# Potential shift of a chloride adlayer with chloride concentration

I want the potential change that keeps the chloride coverage of a polycrystalline copper electrode fixed when the chloride concentration in dilute perchloric acid is changed. The adsorption step is abbreviated as

$$\mathrm{Cl^-} \rightleftharpoons \mathrm{Cl_{ads}} + \gamma\, e^- ,$$

where $\gamma>0$ is the magnitude of the electrosorption valency. As it stands, this line does not balance charge unless $\gamma=1$ or $\mathrm{Cl_{ads}}$ carries a charge. I therefore define $\gamma$ through the charge that flows in the external circuit, derive the shift by thermodynamics, and then work out what $\gamma$ says about the charge on the adsorbed particle.

## Premises and conventions

1. Temperature $T$, pressure and the strain of the electrode are constant. The interface is in equilibrium with respect to chloride adsorption.
2. No charge crosses the interface by copper dissolution, hydrogen evolution or any other continuing reaction. The charge supplied to the electrode is stored at the interface.
3. $E$ is the potential of the copper against a reference electrode of fixed composition, with a constant liquid-junction potential. The reference does not respond to chloride in the working solution.
4. $\sigma$ is the charge per area supplied to the electrode from the external circuit. $\Gamma$, $\Gamma_{\mathrm H}$ and $\Gamma_{\mathrm P}$ are the surface excesses of $\mathrm{Cl^-}$, $\mathrm{H^+}$ and $\mathrm{ClO_4^-}$ in moles per area, with the dividing surface placed so that the excess of water is zero. An adsorbed chlorine counts in $\Gamma$ as one chloride ion, whatever charge it keeps.
5. The chloride excess resides in the adlayer, so the coverage is $\theta=\Gamma/\Gamma_m$ with a fixed saturation value $\Gamma_m$.
6. The adlayer is a single stable phase: $(\partial\Gamma/\partial\mu)_E>0$, where $\mu$ is the chemical potential of chloride in solution.
7. Chloride replaces perchlorate at fixed acid concentration and fixed ionic strength, and it is a trace component. The activity coefficient $y$ of each ion is constant. With the standard concentration $c^\circ$, the chloride activity is $a=yc/c^\circ$, and $d\mu=RT\,d\ln a=RT\,d\ln c$.

For the sign of $\gamma$ I use

$$\gamma=\frac1F\left(\frac{\partial\sigma}{\partial\Gamma}\right)_E .\tag{1}$$

A positive $\gamma$ means that adsorption of an anion at constant potential draws positive charge to the metal, or equivalently sends electrons into the external circuit.

## Step 1: the interfacial equation

Let $\omega$ be the excess grand potential of the interface per area. At constant temperature, pressure and strain, the Gibbs adsorption equation reads $-d\omega=\sum_i\Gamma_i\,d\tilde\mu_i$, where the $\tilde\mu_i$ are electrochemical potentials and the sum includes the particles of the metal.

I treat the metal as ions $\mathrm{Cu}^{z+}$ and electrons. The chemical potential of bulk copper is constant, so $d\tilde\mu_{\mathrm{Cu}^{z+}}=-z\,d\tilde\mu_e$. The two metal terms combine to

$$(\Gamma_e-z\Gamma_{\mathrm{Cu}})\,d\tilde\mu_e=-\frac{\sigma}{F}\,d\tilde\mu_e ,$$

because $\sigma=F(z\Gamma_{\mathrm{Cu}}-\Gamma_e)$.

The measured potential compares electrons in the two leads, $-FE=\tilde\mu_e-\tilde\mu_e^{\rm ref}$. With a constant reference and a constant junction, $\tilde\mu_e^{\rm ref}$ follows the inner potential $\phi_s$ of the solution: $d\tilde\mu_e^{\rm ref}=-F\,d\phi_s$. Hence

$$d\tilde\mu_e=-F\,dE-F\,d\phi_s .$$

For the dissolved ions, $d\tilde\mu_i=d\mu_i+z_iF\,d\phi_s$. Collecting the terms gives

$$-d\omega=\sigma\,dE+\Gamma\,d\mu+\Gamma_{\mathrm H}\,d\mu_{\mathrm H}+\Gamma_{\mathrm P}\,d\mu_{\mathrm P}
+\big[\sigma+F(\Gamma_{\mathrm H}-\Gamma-\Gamma_{\mathrm P})\big]\,d\phi_s .$$

The interface as a whole is neutral, so the bracket vanishes. The inner potential, which no voltmeter reads, has dropped out.

Next come the other two ions. The acid concentration is fixed, hence $d\mu_{\mathrm H}=0$. Chloride replaces perchlorate, $c+c_{\mathrm P}=c_t$, hence

$$d\mu_{\mathrm P}=RT\,\frac{dc_{\mathrm P}}{c_{\mathrm P}}=-RT\,\frac{dc}{c_{\mathrm P}}=-\frac{c}{c_{\mathrm P}}\,d\mu .$$

The coefficient of $d\mu$ is therefore $\Gamma-(c/c_{\mathrm P})\Gamma_{\mathrm P}$. I now use the trace premise in the form of the limit $c/c_{\mathrm P}\to0$ at finite $\Gamma_{\mathrm P}/\Gamma$. What remains is

$$d\omega=-\sigma\,dE-\Gamma\,d\mu .\tag{2}$$

## Step 2: from fixed activity to fixed coverage

Equation (2) has $E$ and $\mu$ as its variables, but I need $\Gamma$ as a variable because it is to be held constant. Premise 6 makes $\Gamma$ an increasing function of $\mu$ at each $E$, so the exchange is allowed. I define $\psi=\omega+\Gamma\mu$ and obtain

$$d\psi=-\sigma\,dE+\mu\,d\Gamma .$$

The mixed second derivatives of $\psi$ do not depend on their order. Therefore

$$\left(\frac{\partial\mu}{\partial E}\right)_\Gamma=-\left(\frac{\partial\sigma}{\partial\Gamma}\right)_E=-\gamma F .\tag{3}$$

The last equality is definition (1). Taking the reciprocal at the same fixed $\Gamma$, and inserting $d\mu=RT\,d\ln a$, gives

$$\boxed{\left(\frac{\partial E}{\partial\ln a}\right)_\theta=-\frac{RT}{\gamma F}}\tag{4}$$

The sign says that a solution richer in chloride reaches the same coverage at a more negative potential.

If $\gamma$ is constant along the line of fixed coverage, integration from $a_1$ to $a_2$ gives

$$E_2-E_1=-\frac{RT}{\gamma F}\ln\frac{a_2}{a_1}=-\frac{RT}{\gamma F}\ln\frac{c_2}{c_1}.\tag{5}$$

The constant activity coefficient has cancelled. Per decade, the shift is $-(RT\ln10)/(\gamma F)$. For $\gamma=1$ and 298.15 K this is −59.2 mV per decade.

## Step 3: where the missing charge goes

At constant $E$, adsorption of $d\Gamma$ changes the metal charge by $d\sigma=\gamma F\,d\Gamma$. Neutrality of the interface then requires

$$d(\Gamma_{\mathrm H}-\Gamma_{\mathrm P})=(1-\gamma)\,d\Gamma .$$

So for each adsorbed chloride, $\gamma$ electrons leave through the circuit, and the remaining $1-\gamma$ of the ionic charge is compensated by a rearrangement of $\mathrm{H^+}$ and $\mathrm{ClO_4^-}$ on the solution side. This completes the charge balance of the abbreviated reaction.

## Step 4: what $\gamma$ says about charge transfer

To connect $\gamma$ with a microscopic picture, I let each chloride give a fraction $\lambda$ of an electron to the metal. The adsorbed particle keeps the charge $-(1-\lambda)$ in units of the elementary charge. Let $\phi_m$ be the inner potential of the metal and $\phi_a$ the potential at the adsorption plane. At fixed coverage I assume a linear division of the potential drop,

$$\phi_a-\phi_s=f\,(\phi_m-\phi_s)+b(\Gamma),$$

with $\lambda$ and $f$ independent of potential and $0\le f\le1$. Equilibrium of the step requires

$$\mu-F\phi_s=\mu_a(\Gamma)-(1-\lambda)F\phi_a+\lambda(\mu_e-F\phi_m).$$

I solve for $\mu$ and insert the linear division:

$$\mu=\mu_a(\Gamma)+\lambda\mu_e-(1-\lambda)F\,b(\Gamma)-F\big[\lambda+(1-\lambda)f\big](\phi_m-\phi_s).$$

The chemical potential $\mu_e$ of electrons in bulk copper is constant, so $d(\phi_m-\phi_s)=dE$. Comparison with (3) gives

$$\gamma=\lambda+(1-\lambda)f .\tag{6}$$

Complete transfer, $\lambda=1$, gives $\gamma=1$ and the slope of −59.2 mV per decade. The converse does not follow. An ion that keeps its whole charge, $\lambda=0$, also has $\gamma=1$ if $f=1$, that is, if it crosses the whole potential drop. Within this model, a measured slope fixes the combination (6) and leaves $\lambda$ and $f$ separately undetermined.

## Step 5: a polycrystalline surface

The grains expose different faces. I group them into classes $k$ with area fractions $f_k$ and take the interfacial quantities to be additive over area, with no separate contribution from grain boundaries. All grains share the same $E$ and the same $\mu$. The measured excess is $\Gamma=\sum_kf_k\Gamma_k$.

For one class, let $\chi_k=(\partial\Gamma_k/\partial\mu)_E$, which is positive. The cyclic rule for partial derivatives, together with (3), gives

$$\left(\frac{\partial\Gamma_k}{\partial E}\right)_\mu=-\left(\frac{\partial\Gamma_k}{\partial\mu}\right)_E\left(\frac{\partial\mu}{\partial E}\right)_{\Gamma_k}=\gamma_kF\chi_k ,$$

so that $d\Gamma_k=\chi_k(d\mu+\gamma_kF\,dE)$. Fixed mean coverage means $\sum_kf_k\,d\Gamma_k=0$, hence

$$\left(\frac{\partial E}{\partial\mu}\right)_\Gamma=-\frac{1}{\bar\gamma F},\qquad
\bar\gamma=\frac{\sum_kf_k\chi_k\gamma_k}{\sum_kf_k\chi_k}.\tag{7}$$

The polycrystalline electrode obeys (4) with the weighted mean $\bar\gamma$. Each weight is the response of that class to a change in chemical potential. If all classes have the same $\gamma$, the weights cancel and $\bar\gamma=\gamma$, even when the classes bind chloride with different strengths.

## Step 6: a shift of the whole adsorption curve

Suppose that $\gamma$ is the same constant for all coverages and all classes. Integration of (3) at fixed $\Gamma_k$ gives

$$\mu=m_k(\Gamma_k)-\gamma FE ,$$

with an increasing function $m_k$. Each $\Gamma_k$, and so the mean $\Gamma$, depends on $\mu$ and $E$ through the single combination $\mu+\gamma FE$. A change of chloride activity then translates the curve $\Gamma(E)$ along the potential axis by the amount (5), without changing its shape. A maximum of $(\partial\Gamma/\partial E)_\mu$ moves by the same amount.

For a concrete isotherm I take independent sites, each empty or occupied by one chloride. The relative weight of an occupied site is

$$X_k=\kappa_k\,\frac{c}{c^\circ}\,e^{\gamma FE/RT},$$

where the binding constant $\kappa_k$ has absorbed the constant activity coefficient. The grand potential of independent sites, added to that of the chloride-free interface $\omega_0(E)$, is

$$\omega=\omega_0(E)-\Gamma_mRT\sum_kf_k\ln(1+X_k).$$

Differentiation according to (2) gives

$$\theta=\sum_kf_k\frac{X_k}{1+X_k},\qquad \sigma=-\frac{d\omega_0}{dE}+\gamma F\Gamma .\tag{8}$$

The second relation returns definition (1), so the model is consistent with the $\gamma$ that I put into it.

## Step 7: the reference electrode matters

Equation (4) assumes a reference that ignores chloride. Suppose instead that the reference is a silver electrode coated with silver chloride and dipped into the same solution. Its reaction $\mathrm{AgCl}+e^-\rightleftharpoons\mathrm{Ag}+\mathrm{Cl^-}$ has the Nernst potential $E^\circ-(RT/F)\ln a$. Subtracting this potential from $E$ gives

$$\left(\frac{\partial E'}{\partial\ln a}\right)_\theta=-\frac{RT}{F}\left(\frac1\gamma-1\right)\tag{9}$$

for the potential $E'$ against that electrode. With $\gamma=1$ the shift disappears from the reading, because both electrodes move together. Before I convert a slope to $\gamma$, I have to know which of the two scales it was recorded on.

## Numerical illustration: chloride on polycrystalline copper

I treat a model copper electrode at 298.15 K. The solution contains 100 mol m$^{-3}$ of perchlorate and chloride together, and the chloride concentration is raised from 0.01 to 1 mol m$^{-3}$. At the higher value, the factor $c/c_{\mathrm P}$ that multiplies $\Gamma_{\mathrm P}$ in Step 1 is 0.0101; the model sets this term to zero.

The model has two classes of grains with the same assumed valency magnitude $\gamma=$ 0.8. The first class covers an assumed area fraction of 0.6, and the second covers the rest. Their assumed binding constants $\kappa_k$ at $E=0$ are 10⁴ and 10⁶, with $c^\circ=$ 1000 mol m$^{-3}$. I ask for the potentials at which the mean coverage is $\theta=1/2$.

**Slope.** Equation (4) gives $-(RT\ln10)/(\gamma F)=$ −73.9 mV per decade. Complete charge transfer would give −59.2 mV per decade.

**Shift.** For the stated change in concentration, equation (5) gives $E_2-E_1=$ −148 mV.

**Check with the isotherm.** I solve the first relation in (8) for $E$ at each concentration, without using (5):

| Chloride (mol m$^{-3}$) | $E$ at $\theta=1/2$ (mV) | Coverage of class 1 | Coverage of class 2 |
|---|---|---|---|
| 0.01 | 28.1 | 0.193 | 0.960 |
| 1 | −120 | 0.193 | 0.960 |

The two potentials differ by −148 mV, in agreement with (5). The two classes are filled to different degrees, yet each returns to its own former coverage, because $X_k$ returns to its former value.

**Fixed potential instead of fixed coverage.** If I raise the chloride concentration but leave the electrode at $E_1$, the mean coverage rises from $1/2$ to 0.976. The negative shift of 148 mV is what undoes this rise.

The coverage curve keeps its shape and moves to more negative potentials when the chloride concentration is raised from 0.01 to 1 mol m$^{-3}$. Plotted is the mean coverage $\theta$ from (8) against $E$ at 298.15 K, with $\gamma=$ 0.8 and the area fractions and binding constants given above. Along the line $\theta=1/2$ the curves are separated by the shift from $E_1$ to $E_2$, while along the vertical line at $E_1$ their separation is the rise in coverage at fixed potential.

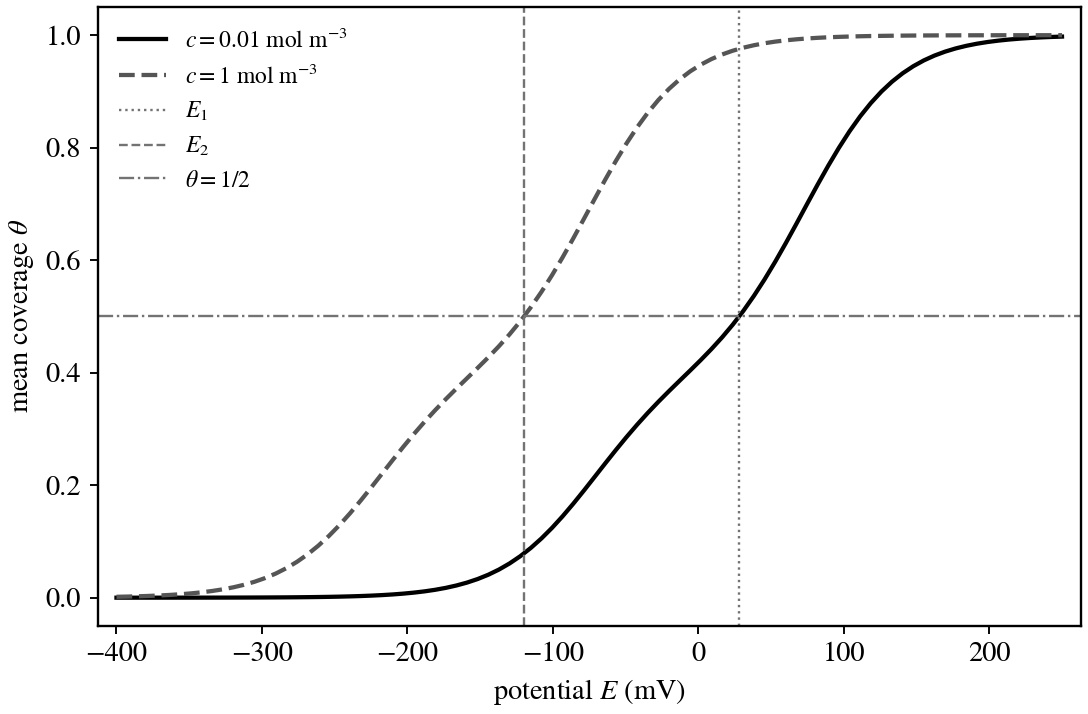

**Other reference.** Against the silver chloride electrode in the same solution, equation (9) gives a slope of −14.8 mV per decade for the same adlayer.

These values belong to the model with its assumed $\gamma$, area fractions and binding constants. The shift itself depends on $T$, $\gamma$ and the concentration ratio; the area fractions and binding constants set the potentials $E_1$ and $E_2$ but cancel from their difference.